# Counting dopants from the shape of a threshold distribution

Two ensembles of simulated n-channel transistors on bulk silicon differ from device to device in the positions and number of their acceptors alone. These data were made for the exercise and rounded:

- standard deviation of the threshold voltage, first ensemble: $\sigma$ = 21.4 ± 0.1 mV
- skewness of the threshold voltage, second ensemble: $\gamma$ = 0.130 ± 0.004
- gate area: $A$ = 2500 nm²

The ± values are standard errors and include rounding. The ensembles are independent, so the two errors are uncorrelated. Skewness means $\gamma=\kappa_3/\kappa_2^{3/2}$, where $\kappa_n$ is the $n$-th cumulant and $\kappa_2=\sigma^2$.

**Wanted:** the mean doping $N$, the depletion width $W$ at uniform doping $N$, the mean number $M$ of dopants within the depth $W$, and the largest shift $g_0$ one dopant can cause. The cumulants are taken to leading order in large $M$.

## Step 1: one dopant

Premises: uniform mean doping, fully ionised acceptors, a sharp depletion edge, and a threshold defined by a fixed surface potential $\psi$. Each dopant's charge is averaged over the gate area.

Add a sheet of $s$ acceptors per area at depth $x<W$. The depletion edge moves to $W'$ so that $\psi$ stays fixed:

$$\frac{q}{\varepsilon}\left(\frac{NW'^2}{2}+sx\right)=\frac{q}{\varepsilon}\frac{NW^2}{2}.$$

**Predict:** does a dopant at the depletion edge shift the threshold?

The depletion charge per area has magnitude $Q=q(NW'+s)$, with $W'=\sqrt{W^2-2sx/N}$. Hence $dQ/ds=q(1-x/W)$ at $s=0$. One dopant has $s=1/A$, and the threshold contains $Q/C_{ox}$, where $C_{ox}$ is the oxide capacitance per area. Therefore its shift is, to first order,

$$g(x)=g_0\left(1-\frac{x}{W}\right),\qquad g_0=\frac{q}{C_{ox}A}.$$

At the edge the first-order shift is zero.

## Step 2: many dopants

Let the counts in disjoint small volumes $dV$ be independent Poisson variables with mean $N\,dV$. A count $k$ contributes $kg$ to the sum of first-order shifts, and

$$\ln\langle e^{tgk}\rangle=N\,dV\,(e^{tg}-1).$$

**Predict:** what happens to these logarithms when independent volumes are combined?

They add. The coefficient of $t^n/n!$ in the sum is the cumulant. Measuring the sum of shifts from its mean subtracts a constant, which leaves all cumulants with $n\ge2$ unchanged. The first-order shifts therefore have the cumulants

$$\int N g^n\,dV=\frac{M g_0^n}{n+1},\qquad M=NAW.$$

The third cumulant also needs the second-order shift. For the dopants at $x<W$, let $L$ and $Y$ be the deviations of $\sum(1-x/W)$ and $\sum x/W$ from their means; both are of order $\sqrt M$. In Step 1, $s$ becomes $(L+Y)/A$ and $sx$ becomes $WY/A$, so $W'=W\sqrt{1-2Y/M}$. The threshold then deviates from its value at uniform doping by

$$g_0\left(M\sqrt{1-\frac{2Y}{M}}-M+L+Y\right)=g_0\left(L-\frac{Y^2}{2M}+\dots\right).$$

This takes the doping between $W$ and $W'$ at its mean. The number of dopants there is of order $\sqrt M$ and fluctuates by order $M^{1/4}$. Each enters with a weight $|1-x/W|$ of order $M^{-1/2}$, so the fluctuation contributes order $M^{-1/4}$, against order 1 for the quadratic term.

The quadratic term leaves $\kappa_2$ unchanged to leading order. To $\kappa_3$ it adds

$$-\frac{3g_0^3}{2M}\left(\langle L^2Y^2\rangle-\langle L^2\rangle\langle Y^2\rangle\right)=-\frac{3g_0^3}{2M}\left(2\langle LY\rangle^2+\frac{M}{30}\right),\qquad \langle LY\rangle=M\int_0^1u(1-u)\,du=\frac M6,$$

which is $-Mg_0^3/12$ to leading order. Hence

$$\kappa_2=\frac{Mg_0^2}{3},\qquad \kappa_3=\frac{Mg_0^3}{4}-\frac{Mg_0^3}{12}=\frac{Mg_0^3}{6},$$

and thus

$$\sigma=g_0\sqrt{\frac{M}{3}},\qquad \gamma=\frac{\sqrt3}{2\sqrt M}.$$

The skewness is positive because $g_0$ is positive. If $g_0$ changed sign, $\gamma$ would change sign and keep its magnitude.

## Step 3: invert

**Predict:** which datum alone fixes $M$?

The skewness does, since $g_0$ cancels from it:

$$M=\frac{3}{4\gamma^2},\qquad g_0=\sigma\sqrt{\frac{3}{M}}=2\gamma\sigma.$$

Both curves fall as $M$ grows, and the one from first-order shifts alone lies above the other by a factor 3/2 throughout. They show the leading-order skewness $\gamma$ against $M$ without and with the quadratic term of Step 2, and the horizontal line marks the given $\gamma$ = 0.130. The line meets the curve with the quadratic term at $M$ = 44.4, but the first-order curve only at 99.9, so leaving out the quadratic term would more than double the inferred number of dopants.

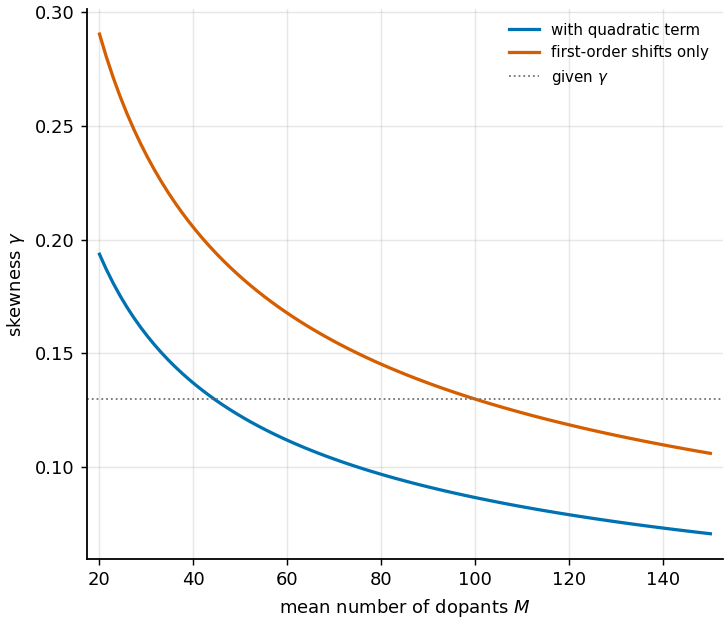

To separate $N$ from $W$, take an assumed surface potential $\psi$ = 1.0 V and silicon's relative static dielectric constant, 11.7 (300 K; compiled value, Ioffe Institute). With $\varepsilon$ the corresponding permittivity, $\psi=qNW^2/(2\varepsilon)$ and $NW=M/A$ give

$$W=\frac{2\varepsilon\psi A}{qM},\qquad N=\frac{qM^2}{2\varepsilon\psi A^2}.$$

## Step 4: carry the errors through

Write $a=\delta\gamma/\gamma$ and $b=\delta\sigma/\sigma$ for small relative errors. Taking logarithms and differentiating,

$$\frac{\delta M}{M}=-2a,\quad \frac{\delta g_0}{g_0}=a+b,\quad \frac{\delta W}{W}=2a,\quad \frac{\delta N}{N}=-4a.$$

Here $A$, $\psi$ and $\varepsilon$ are held fixed. The standard errors of $a$ and $b$ are $r_\gamma$ = 3.1 % and $r_\sigma$ = 0.47 %. Being independent, they combine in $g_0$ as $\sqrt{r_\gamma^2+r_\sigma^2}$.

| Parameter | Inferred value | Relative standard error |
|---|---:|---:|
| $M$ | 44.4 | 6.2 % |
| $g_0$ | 5.56 mV | 3.1 % |
| $W$ | 72.8 nm | 6.2 % |
| $N$ | 2.44 × 10¹⁷ cm⁻³ | 12 % |

The values of $W$ and $N$ depend on the assumed $\psi$. Those of $M$ and $g_0$ do not.

As a check on the linear step, inserting $\gamma$ plus and minus one standard error directly gives $M$ = 41.8 and 47.2.

## Step 5: a trap

At uniform doping $N$ the depletion charge contributes $B=qNW/C_{ox}=Mg_0$ to the threshold.

**Predict:** may the tabulated errors of $M$ and $g_0$ be combined as if independent?

No: both contain $a$. Substitution gives

$$B=\frac{3\sigma}{2\gamma},\qquad \frac{\delta B}{B}=-a+b.$$

So $B$ = 247 mV with a relative standard error of 3.1 %. Treating $M$ and $g_0$ as independent would give 6.9 %, because it misses the partial cancellation of $-2a$ against $+a$.